# Curvature-dependent sputter yield at normal incidence: an inverse problem

## Model and conventions

- Ions: Kr⁺ at 2000 eV, uniform beam along $-z$, flux $J$ per horizontal area.
- Target: a model III–V semiconductor standing for InP, with an assumed atomic density $N$ of 4 × 10²² cm⁻³.
- Surface: height $h(x,y)$, solid below. A trough has $\nabla^2h>0$, a crest $\nabla^2h<0$.
- Each ion deposits energy $\varepsilon$ in a Gaussian ellipsoid centred a depth $a$ below its point of entry. The standard deviations are $A$ along the beam and $B$ in each direction across it. The surface does not alter the Gaussian.
- The surface recedes along its normal at speed $v=\Lambda F$, where $F$ is the power deposited per volume at the surface point and $\Lambda$ is constant.
- $Y$ counts all atoms removed per ion. Redeposition, shadowing and transport along the surface are left out.

## Forward result

Take a surface point $O$ with zero slope as origin, so $h(O)=0$. An ion entering at $(x,y,h)$ has its energy centre at $(x,y,h-a)$. Seen from that centre, $O$ lies higher by $a-h$. Hence

$$F(O)=\frac{J\varepsilon}{(2\pi)^{3/2}AB^2}\iint \exp\!\left[-\frac{(a-h)^2}{2A^2}-\frac{x^2+y^2}{2B^2}\right]dx\,dy .$$

**Flat surface.** With $h=0$ and $Y=Nv/J$,

$$Y_0=\frac{N\Lambda\varepsilon}{\sqrt{2\pi}\,A}\,e^{-a^2/(2A^2)} .$$

**Gentle curvature.** To first order in $h$,

$$e^{-(a-h)^2/(2A^2)}\simeq e^{-a^2/(2A^2)}\left(1+\frac{a h}{A^2}\right).$$

Choose axes along the principal curvatures: $h=\tfrac12(\kappa_xx^2+\kappa_yy^2)$. The lateral Gaussian has $\langle x^2\rangle=\langle y^2\rangle=B^2$, so $\langle h\rangle=\tfrac12B^2\nabla^2h$. Therefore

$$\boxed{Y=Y_0\left(1+S\,\nabla^2h\right),\qquad S=\frac{aB^2}{2A^2}}$$

$S$ is a length. In a trough the neighbouring entry points lie higher, their energy centres lie closer to the level of $O$, and the yield rises.

**Surface evolution.** At a point with a small slope, the linear part of the relative height averages to zero. The difference between normal and vertical speed is of second order in the slope. For a surface that varies slowly over the width $B$, to first order in $h$,

$$\frac{\partial h}{\partial t}=-\frac{JY_0}{N}+\nu\nabla^2h,\qquad \nu=-\frac{JY_0}{N}\,\frac{aB^2}{2A^2}.$$

The effective surface tension $\nu$ is negative. Under this term alone a ripple $\cos kx$ grows at the rate $|\nu|k^2$.

## Data

All values in this section are made for the exercise and rounded as data are.

A collision calculation gives the yield at the apex of five paraboloids of revolution, with $L=\nabla^2h$ at the apex:

| $L$ (nm⁻¹) | $Y$ (atoms per ion) |
|---:|---:|
| -0.04 | 2.388 |
| -0.02 | 2.449 |
| 0 | 2.497 |
| 0.02 | 2.561 |
| 0.04 | 2.612 |

- Each yield has an independent standard error $\sigma$ of 0.005.
- A depth profile of deposited energy, calculated without a free surface, has mean $a$ = 4.0 ± 0.1 nm and standard deviation $A$ = 2.0 ± 0.1 nm. These two errors are independent of each other and of the yields.
- The flux is $J$ = 10¹⁴ cm⁻² s⁻¹, with a relative standard error of 2 %.

**Problem.** Infer $Y_0$, $S$, the lateral width $B$ and $\nu$, with standard errors. Hold $N$ fixed.

## Inference

**What the yields determine.** Replacing $(A,B)$ by $(cA,cB)$ leaves $S$ unchanged. The linear curvature response therefore cannot give $B$ by itself; the depth profile supplies $a$ and $A$.

**Straight line.** Write $L_j=jq$ with $j=-2,\dots,2$, and fit $Y=Y_0+mL$, where $m=Y_0S$. Since $\sum j=0$ and $\sum j^2=10$, least squares gives

$$Y_0=\frac15\sum_jY_j,\qquad m=\frac{2(Y_2-Y_{-2})+(Y_1-Y_{-1})}{10\,q}.$$

The results are $Y_0$ = 2.501 and $m$ = 2.80 nm, so

$$S=\frac{m}{Y_0},\qquad B=A\sqrt{\frac{2S}{a}} .$$

Thus $S$ = 1.12 nm and $B$ = 1.50 nm.

**Surface tension.** Because $Y_0S=m$,

$$\nu=-\frac{Jm}{N},$$

which gives $\nu$ = −0.0700 nm² s⁻¹ for the model target.

## How the errors carry through

The normal matrix of the fit is diagonal, so the errors of $Y_0$ and $m$ are uncorrelated:

$$\sigma_{Y_0}=\frac{\sigma}{\sqrt5},\qquad \sigma_m=\frac{\sigma}{\sqrt{10}\,q}.$$

To first order in the errors, logarithmic differentiation gives

$$\left(\frac{\sigma_S}{S}\right)^2=\left(\frac{\sigma_m}{m}\right)^2+\left(\frac{\sigma_{Y_0}}{Y_0}\right)^2,$$

$$\left(\frac{\sigma_B}{B}\right)^2=\left(\frac{\sigma_A}{A}\right)^2+\frac14\left(\frac{\sigma_a}{a}\right)^2+\frac14\left(\frac{\sigma_S}{S}\right)^2,$$

$$\left(\frac{\sigma_\nu}{\nu}\right)^2=\left(\frac{\sigma_m}{m}\right)^2+\left(\frac{\sigma_J}{J}\right)^2.$$

| Quantity | Value | Standard error |
|---|---:|---:|
| $Y_0$ | 2.501 | 0.002 |
| $S$ (nm) | 1.12 | 0.03 |
| $B$ (nm) | 1.50 | 0.08 |
| $\nu$ (nm² s⁻¹) | -0.0700 | 0.0024 |

For $B$, the term from $A$ exceeds the other two together. For $\nu$, the errors of $a$ and $A$ drop out. Inserting the inferred $B$ into $aB^2/(2A^2)$ returns $S$ whatever $a$ and $A$ were used, because $B$ was computed from $S$, $a$ and $A$ by inverting this formula; its error is therefore correlated with theirs. Treating the three lengths as independent would count errors that cancel.

## Check of the linear expansion

For a paraboloid of revolution, $h=L(x^2+y^2)/4$. With $u=(x^2+y^2)/(2B^2)$, the model yield without expansion in $h$ is

$$\frac{Y}{Y_0}=\int_0^\infty \exp\!\left[-u+SLu-\frac{B^4L^2}{8A^2}u^2\right]du .$$

Expanding to second order in $L$,

$$\frac{Y}{Y_0}=1+SL+CL^2+\dots,\qquad C=S^2-\frac{B^4}{4A^2}.$$

The even term cancels from $m$, because the curvatures come in pairs $\pm L$. It shifts the fitted $Y_0$ by $2q^2CY_0$, or 0.0019, which is below $\sigma_{Y_0}$.

The inferred parameters, put into the integral, give:

| $L$ (nm⁻¹) | $Y$ from the integral | Datum |
|---:|---:|---:|
| -0.04 | 2.393 | 2.388 |
| -0.02 | 2.446 | 2.449 |
| 0 | 2.501 | 2.497 |
| 0.02 | 2.558 | 2.561 |
| 0.04 | 2.617 | 2.612 |

Every difference is below $2\sigma$. A straight-line fit to the integral values returns $m$ to within a tenth of $\sigma_m$. At these curvatures the linear law therefore serves the inference within the stated data errors.

The yield $Y$ at the apex of a paraboloid is plotted against $L$, from the integral and from the linear law, with the inferred $Y_0$, $S$ and $B$ and with $a$ = 4.0 nm and $A$ = 2.0 nm held fixed. Over the range of the data the two curves nearly coincide. Further out the integral lies above the straight line on both sides, for troughs and for crests.

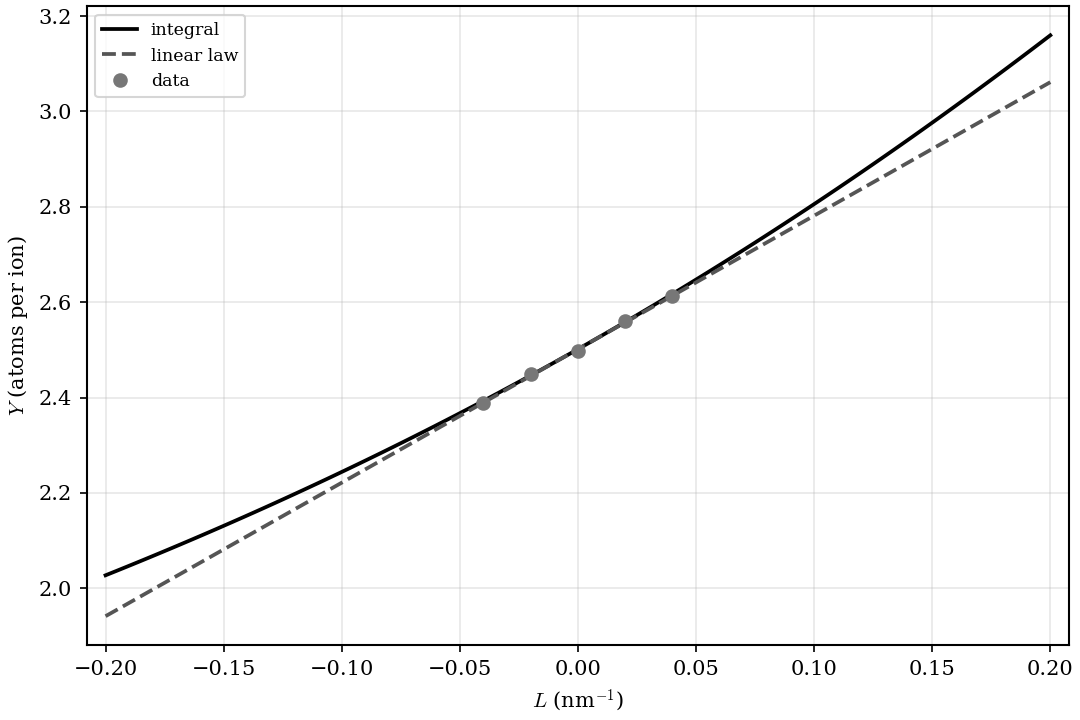

